# Notes on the Koch–Wagner minimum: is all the cadmium free?

The assumption I want to examine is that every Cd ion in CdBr₂-doped AgBr is unassociated. I drop it by letting Cd bind a silver vacancy, and I ask what happens to the conductivity minimum.

## The ideal result

All concentrations are fractions per cation site. Cd sits on Ag sites with effective charge $+1$. Silver interstitials ($x_i$, mobility $u_i$) and silver vacancies ($x_v$, mobility $u_v$) carry all the current, and $f=u_i/u_v>1$ does not depend on doping. The defects are dilute and, apart from the pairing introduced below, do not interact. With $q$ the fraction of *free* Cd,

$$x_i x_v=x_0^2,\qquad x_v=x_i+q .$$

Hence

$$x_v=\frac q2+\sqrt{x_0^2+\frac{q^2}{4}},\qquad x_i=x_v-q .$$

Since $\sigma\propto f x_i+x_v$ and the undoped crystal has $\sigma_0\propto(f+1)x_0$,

$$\frac{\sigma}{\sigma_0}=r(q)=\sqrt{1+\left(\frac{q}{2x_0}\right)^2}-\frac{q}{2x_0}\,\frac{f-1}{f+1}.$$

The product of $f x_i$ and $x_v$ is fixed at $f x_0^2$, so their sum is smallest when they are equal. That gives $x_v=\sqrt f\,x_0$, $x_i=x_0/\sqrt f$ and

$$q_{\min}=x_0\frac{f-1}{\sqrt f},\qquad m\equiv r(q_{\min})=\frac{2\sqrt f}{1+f}.$$

The depth yields $f$ through $\sqrt f=(1+\sqrt{1-m^2})/m$, where $f>1$ selects the plus sign. The position then yields $x_0$, provided I know $q$.

## Where the assumption enters

What I know is the total Cd fraction $c$. The ideal treatment sets $q=c$ in the neutrality condition, and this is the step I now undo.

Let a fraction $p$ of cation sites hold Cd with a vacancy on a nearest cation site. The pair is neutral and carries no current, so neutrality still reads $x_v=x_i+q$, with $x_v$ counting free vacancies. Each Cd has $Z=$ 12 nearest cation sites. If binding releases an energy $E_b$ and leaves the vibrations unchanged, then

$$p=Kx_vq,\qquad K=Z\,e^{E_b/k_BT},\qquad c=q+p=q(1+Kx_v).$$

## The first correction

At fixed $c$ and to first order in $K$, $q=c-Kx_v(c)\,c$, where $x_v(c)$ is the ideal vacancy fraction. Therefore

$$\frac{\sigma}{\sigma_0}=r(c)-K\,c\,x_v(c)\,r'(c)+O(K^2).$$

The function $r$ is convex. Pairing therefore raises the conductivity below the ideal minimum, lowers it above, and has no first-order effect at the ideal minimum itself. The curve is pushed towards larger $c$.

For the minimum I need no expansion. Because $x_v$ grows with $q$, so does $c$, and each $c$ corresponds to one $q$. The minimum still occurs at $q_{\min}$, where $x_v=\sqrt f\,x_0$:

$$c_{\min}=x_0\frac{f-1}{\sqrt f}\left(1+Kx_0\sqrt f\right),\qquad \left.\frac{\sigma}{\sigma_0}\right|_{\min}=\frac{2\sqrt f}{1+f}.$$

So the depth is untouched and $f$ survives. The ideal reading of the position, however, returns

$$x_{\rm app}=\frac{c_{\min}\sqrt f}{f-1}=x_0\left(1+Kx_0\sqrt f\right),$$

which is too large. If $K$ is known, I can undo the error:

$$x_0=\frac{\sqrt{1+4\sqrt f\,K\,x_{\rm app}}-1}{2\sqrt f\,K}.$$

## Size for AgBr with CdBr₂

I model the pair as two opposite unit charges at the nearest cation distance in a dielectric continuum:

$$E_b=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\,(a/\sqrt2)} .$$

The compiled values are $a=$ 5.772 Å (Jana 2018, temperature not stated) and $\varepsilon_r=$ 12.5 (Rakita 2019, 300 K). I assume that both hold at my chosen temperature of 450 K. I also assume $x_0=$ 10⁻⁵ and $f=$ 4, so what follows describes this model of AgBr.

| Quantity | Value |
|---|---|
| $E_b$ | 0.282 eV |
| $K$ | 1.74 × 10⁴ |
| ideal $c_{\min}$ | 1.50 × 10⁻⁵ |
| $c_{\min}$ with pairs | 2.02 × 10⁻⁵ |
| relative shift $Kx_0\sqrt f$ | 34.8 % |
| Cd bound at the minimum | 25.8 % |

The ideal reading overestimates $x_0$ by the same 34.8 %. Since $x_0^2\propto e^{-G_F/k_BT}$, with $G_F$ the Frenkel formation free energy, a known prefactor would turn this into a $G_F$ too low by

$$2k_BT\ln\left(1+Kx_0\sqrt f\right),$$

or 0.0231 eV.

The conductivity itself is a poor witness. At the ideal $c_{\min}$, the full pair model puts $\sigma$ just 1.0 % above its true minimum, although the position is off by far more.

The minimum moves to larger $c$ at unchanged depth when pairs form, and it is so flat that the two curves stay close together between the marked positions. Plotted is $\sigma/\sigma_0$ against the total Cd fraction, once with all Cd free and once with the full pair model, for $T=$ 450 K, $x_0=$ 10⁻⁵, $f=$ 4 and the tabulated $K$.

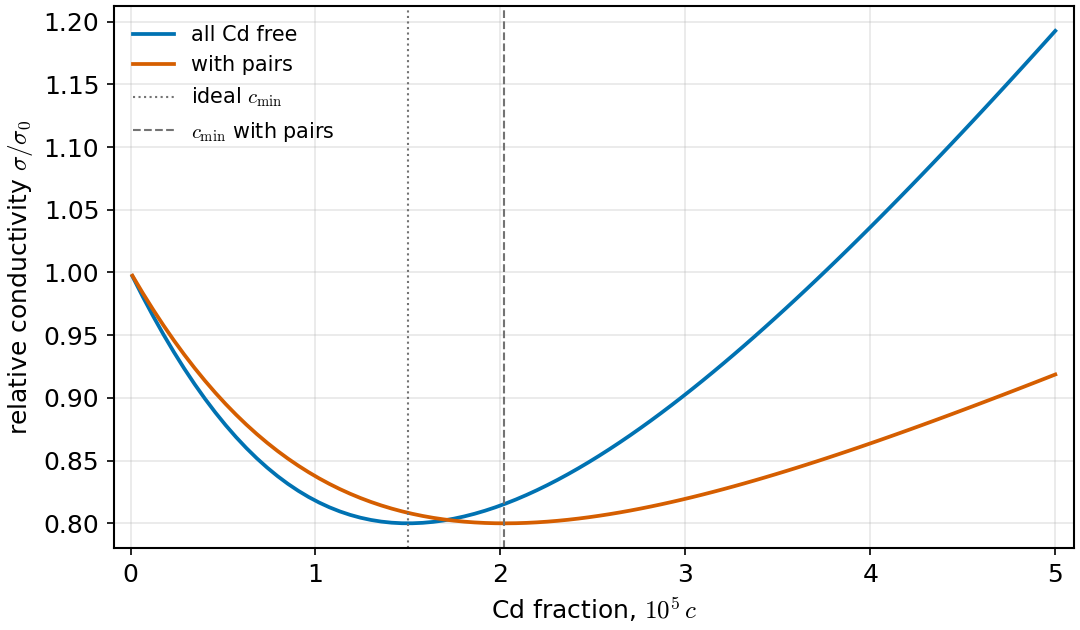

At this temperature and $f$, the relative shift falls to 10 % when $x_0=$ 2.88 × 10⁻⁶. Below that, I would accept the ideal reading of $x_0$ to within 10 %; above it, I need $K$. For $f$, within these premises, I do not.